# Response of the screening wave number, from Thomas–Fermi to Debye–Hückel

## Model and question

The conduction electrons of a doped semiconductor are modelled as an ideal Fermi gas of density $n$ and temperature $T$ in isotropic parabolic valleys of mass $m$. The degeneracy $g$ counts spin and valleys. Fully ionized donors form a fixed, uniform, neutralizing background, and the lattice has permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Units are SI, $e>0$, and the chemical potential $\mu$ is measured from the band edge.

The electrons interact through the mean electrostatic potential $\phi$, taken to be weak enough for linear response and slowly varying enough for local equilibrium. The local chemical potential is then $\mu+e\phi$, and the induced density is $e\phi\,(\partial n/\partial\mu)_T$. Poisson's equation for an external charge becomes

$$(\nabla^2-\kappa^2)\phi=-\frac{\rho_{\rm ext}}{\varepsilon},\qquad \kappa^2=\frac{e^2}{\varepsilon}\left(\frac{\partial n}{\partial\mu}\right)_T, \tag{1}$$

so that $1/\kappa$ is the screening length.

**Question.** One of $T$, $n$, $m$, $g$ and $\varepsilon$ is doubled while the other four are held fixed. Does $\kappa$ rise or fall, and by how much? What changes if the gas is heated at fixed $\mu$ instead of fixed $n$?

## The wave number at arbitrary degeneracy

Let $x$ be the kinetic energy in units of $k_BT$, $\eta=\mu/k_BT$ and $f=1/(e^{x-\eta}+1)$. Define

$$I_j(\eta)=\int_0^\infty x^j f\,dx,\qquad M_p(\eta)=\int_0^\infty x^p f(1-f)\,dx .$$

Since $\partial f/\partial\eta=-\partial f/\partial x=f(1-f)$, we have $dI_j/d\eta=M_j$. For $p>0$, integration by parts gives $M_p=pI_{p-1}$, and hence $dM_p/d\eta=pM_{p-1}$.

Summing the occupations over plane waves gives

$$n=\frac{2g}{\sqrt\pi\,\lambda^3}I_{1/2}(\eta),\qquad \lambda=\left(\frac{2\pi\hbar^2}{mk_BT}\right)^{1/2}.$$

In terms of the Fermi energy $E_F=(\hbar^2/2m)(6\pi^2n/g)^{2/3}$ and the reduced temperature $\theta=k_BT/E_F$, this reads

$$I_{1/2}(\eta)=\tfrac23\,\theta^{-3/2}. \tag{2}$$

Differentiating the density gives $(\partial n/\partial\mu)_T=(n/k_BT)\,I_{-1/2}/2I_{1/2}$. With (1) and (2),

$$\kappa^2=k_{TF}^2\,\Phi(\theta),\qquad \Phi=\tfrac12\,\theta^{1/2}I_{-1/2}(\eta),\qquad k_{TF}^2=\frac{3ne^2}{2\varepsilon E_F}. \tag{3}$$

For $\theta\ll1$, the Sommerfeld expansion gives

$$I_{1/2}\simeq\tfrac23\eta^{3/2}\left(1+\frac{\pi^2}{8\eta^2}\right),\qquad I_{-1/2}\simeq2\eta^{1/2}\left(1-\frac{\pi^2}{24\eta^2}\right).$$

Equation (2) then yields $\eta\theta\simeq1-\pi^2\theta^2/12$. The factor $(\eta\theta)^{1/2}$ and the bracket in $I_{-1/2}$ each contribute $-\pi^2\theta^2/24$ to $\Phi$, so the Thomas–Fermi limit is

$$\kappa^2\simeq k_{TF}^2\left(1-\frac{\pi^2\theta^2}{12}\right). \tag{4}$$

For $\theta\gg1$, expansion in $z=e^\eta$ gives $n\lambda^3/g\simeq z-z^2/2^{3/2}$, whose derivative with respect to $\eta$ is $z-2z^2/2^{3/2}$. The ratio of the derivative to the series is $1-z/2^{3/2}$ to first order, so the Debye–Hückel limit is

$$\kappa^2\simeq\kappa_D^2\left(1-\frac{n\lambda^3}{2^{3/2}g}\right),\qquad \kappa_D^2=\frac{ne^2}{\varepsilon k_BT}. \tag{5}$$

For a single valley, $g=2$, the correction is $-n\lambda^3/2^{5/2}$.

## Prediction by reasoning

In the degenerate limit $\kappa^2$ follows the density of states at the Fermi level, $3n/2E_F\propto m\,g^{2/3}n^{1/3}$, which contains no temperature. In the classical limit it follows $n/T$, which contains neither mass nor degeneracy. Heating should therefore weaken the screening, mainly in a dilute gas. A heavier mass or an extra valley should strengthen it, mainly in a dense gas. Added electrons should strengthen it in both.

These expectations can be proved at every degeneracy with one function,

$$s(\theta)=-\frac{d\ln\Phi}{d\ln\theta}.$$

Equations (2) and (3) say that $M_{3/2}=\theta^{-3/2}$ and $\Phi=\theta^{1/2}M_{1/2}$. The first gives $d\eta/d\ln\theta=-M_{3/2}/M_{1/2}$, and the second then gives

$$s=\frac12\left(\frac{M_{-1/2}M_{3/2}}{M_{1/2}^2}-1\right). \tag{6}$$

The Cauchy–Schwarz inequality with weight $f(1-f)$ gives $M_{1/2}^2<M_{-1/2}M_{3/2}$, so $s>0$.

For an upper bound, average with the weight $x^{1/2}f$. Because $1-f$ increases with $x$ and $1/x$ decreases, Chebyshev's integral inequality gives $\langle(1-f)/x\rangle<\langle1-f\rangle\langle1/x\rangle$. This is $M_{-1/2}I_{1/2}<M_{1/2}I_{-1/2}$, or $M_{-1/2}M_{3/2}<3M_{1/2}^2$. Hence

$$0<s<1 .$$

The bounds are approached in the two limits: (4) gives $s\simeq\pi^2\theta^2/6$, and (5) gives $s\simeq1-3n\lambda^3/(2^{5/2}g)$.

Now take the logarithmic differential of (3):

$$2\,d\ln\kappa=d\ln n-d\ln\varepsilon-s\,d\ln T-(1-s)\,d\ln E_F .$$

Inserting $E_F\propto(n/g)^{2/3}/m$ gives the exponent $a_X=\partial\ln\kappa/\partial\ln X$ of each parameter $X$. Integrating the bounds on $s$ over a doubling confines the ratio of the new wave number $\kappa'$ to the old.

| Doubled $X$ | Exponent $a_X$ | $\kappa$ | $\kappa'/\kappa$ lies between |
|---|---|---|---|
| $T$ | $-s/2$ | falls | $2^{-1/2}$ and $1$ |
| $n$ | $(1+2s)/6$ | rises | $2^{1/6}$ and $2^{1/2}$ |
| $m$ | $(1-s)/2$ | rises | $1$ and $2^{1/2}$ |
| $g$ | $(1-s)/3$ | rises | $1$ and $2^{1/3}$ |

The permittivity does not enter $\theta$, so doubling it multiplies $\kappa$ by $2^{-1/2}$ at every degeneracy, a change of −29.3 %. For the other four parameters, freezing $s$ at its initial value gives the estimate $\kappa'/\kappa\approx2^{a_X}$.

## Calculation

Take a model semiconductor with the assumed parameters $m/m_e$ = 0.1, $\varepsilon_r$ = 12 and $g$ = 2, all independent of temperature and doping. The numbers below belong to this model. Three samples at 300 K have the following initial states, from (2), (3) and (6).

| Sample | $n$ (cm⁻³) | $\theta$ | $\eta$ | $s$ | $1/\kappa$ (nm) |
|---|---|---|---|---|---|
| A | 2 × 10¹⁶ | 9.62 | −3.67 | 0.987 | 29.4 |
| B | 10¹⁸ | 0.709 | 0.669 | 0.563 | 4.95 |
| C | 5 × 10¹⁹ | 0.0522 | 19.1 | 0.00459 | 2.09 |

Doubling $T$, $n$, $m$ or $g$ multiplies $\theta$ by $2$, $2^{-2/3}$, $2$ or $2^{2/3}$, respectively, and $k_{TF}^2$ by $1$, $2^{1/3}$, $2$ or $2^{2/3}$. Solving (2) at the new value $\theta'$ and evaluating (3) gives the calculated change. The table lists $\kappa'/\kappa-1$ in percent.

| Doubled | A, estimated | A, calculated | B, estimated | B, calculated | C, estimated | C, calculated |
|---|---|---|---|---|---|---|
| $T$ | −29.0 | −29.1 | −17.7 | −21.3 | −0.159 | −0.359 |
| $n$ | +41.0 | +40.8 | +27.8 | +24.9 | +12.4 | +12.3 |
| $m$ | +0.460 | +0.286 | +16.3 | +11.3 | +41.2 | +40.9 |
| $g$ | +0.306 | +0.221 | +10.6 | +8.34 | +25.9 | +25.8 |

Every sign is as predicted. In sample A, doubling the mass or adding a second valley changes $\kappa$ by less than one percent. In sample C it is heating that has an effect below one percent, and a second valley raises $\kappa$ more than doubling the density does.

The logarithmic differential of (3) accounts for this pattern through the exponents $a_X$, plotted here against $\eta$ with $s$ from (6), each with the other four parameters held fixed and with the three samples marked. On the classical side, near A, $a_n$ and $a_T$ approach $1/2$ and $-1/2$, while $a_m$ and $a_g$ nearly vanish. Sample B lies in the crossover, beyond which $a_T$ tends to zero and $a_m$, $a_g$ and $a_n$ level off at $1/2$, $1/3$ and $1/6$, so that in C both mass and degeneracy outweigh the density.

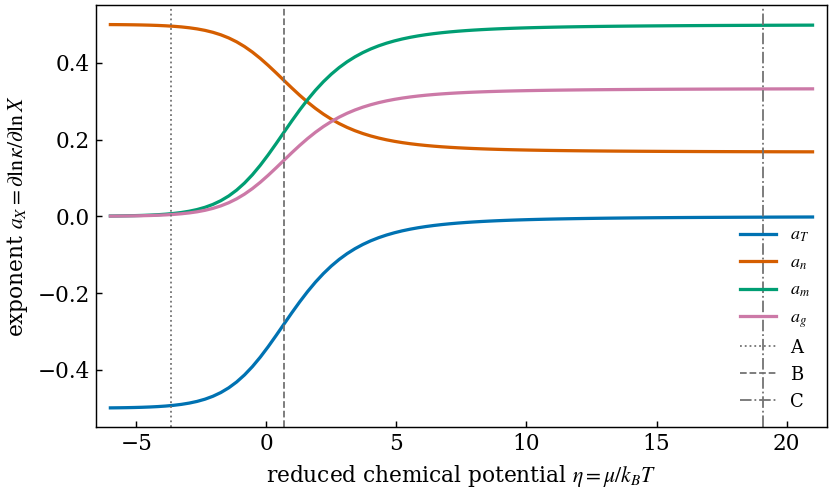

The calculated ratio equals $2^{a_X}$ with $s$ replaced by its mean over the step,

$$\bar s=-\frac{\ln[\Phi(\theta')/\Phi(\theta)]}{\ln(\theta'/\theta)}.$$

In sample B, which starts from $s$ = 0.563, this mean rises to 0.692 for doubling $T$ or $m$ and to 0.653 for doubling $g$. It falls to 0.462 for doubling $n$. Each shift lowers the corresponding exponent, so all four calculated ratios lie below their estimates.

For heating at $\theta\ll1$, equation (4) gives a relative change of $-\pi^2\theta^2/8$, whereas the frozen exponent gives $-(\pi^2\theta^2/12)\ln2$. Their ratio tends to $3/(2\ln2)$ = 2.16 as $\theta\to0$. In sample C it is 2.25.

## Heating at fixed chemical potential

Now hold $\mu$ fixed, with the donor density adjusted to keep the system neutral. Equation (1) and the expression for $n$ give $\kappa^2\propto T^{1/2}M_{1/2}(\eta)$, and now $d\eta/d\ln T=-\eta$. Therefore

$$\left(\frac{\partial\ln\kappa}{\partial\ln T}\right)_\mu=\frac14\left(1-\eta\,\frac{M_{-1/2}}{M_{1/2}}\right). \tag{7}$$

For $\eta\le0$ this is positive: heating adds electrons, and the response has the opposite sign to that at fixed density. For $\eta\gg1$ the Sommerfeld expansion gives $\kappa^2\propto\mu^{1/2}(1-\pi^2/24\eta^2)$. The wave number then falls, but to leading order by half as much as in (4), because the contribution from the shift of $\mu$ is absent.

Doubling $T$ halves $\eta$, so

$$\frac{\kappa'}{\kappa}=\left[\frac{\sqrt2\,I_{-1/2}(\eta/2)}{I_{-1/2}(\eta)}\right]^{1/2}.$$

The change is +185 % in sample A, +8.86 % in sample B and −0.182 % in sample C. Holding $\mu$ instead of $n$ thus reverses the effect of heating in A and B, and reduces it to about half in C.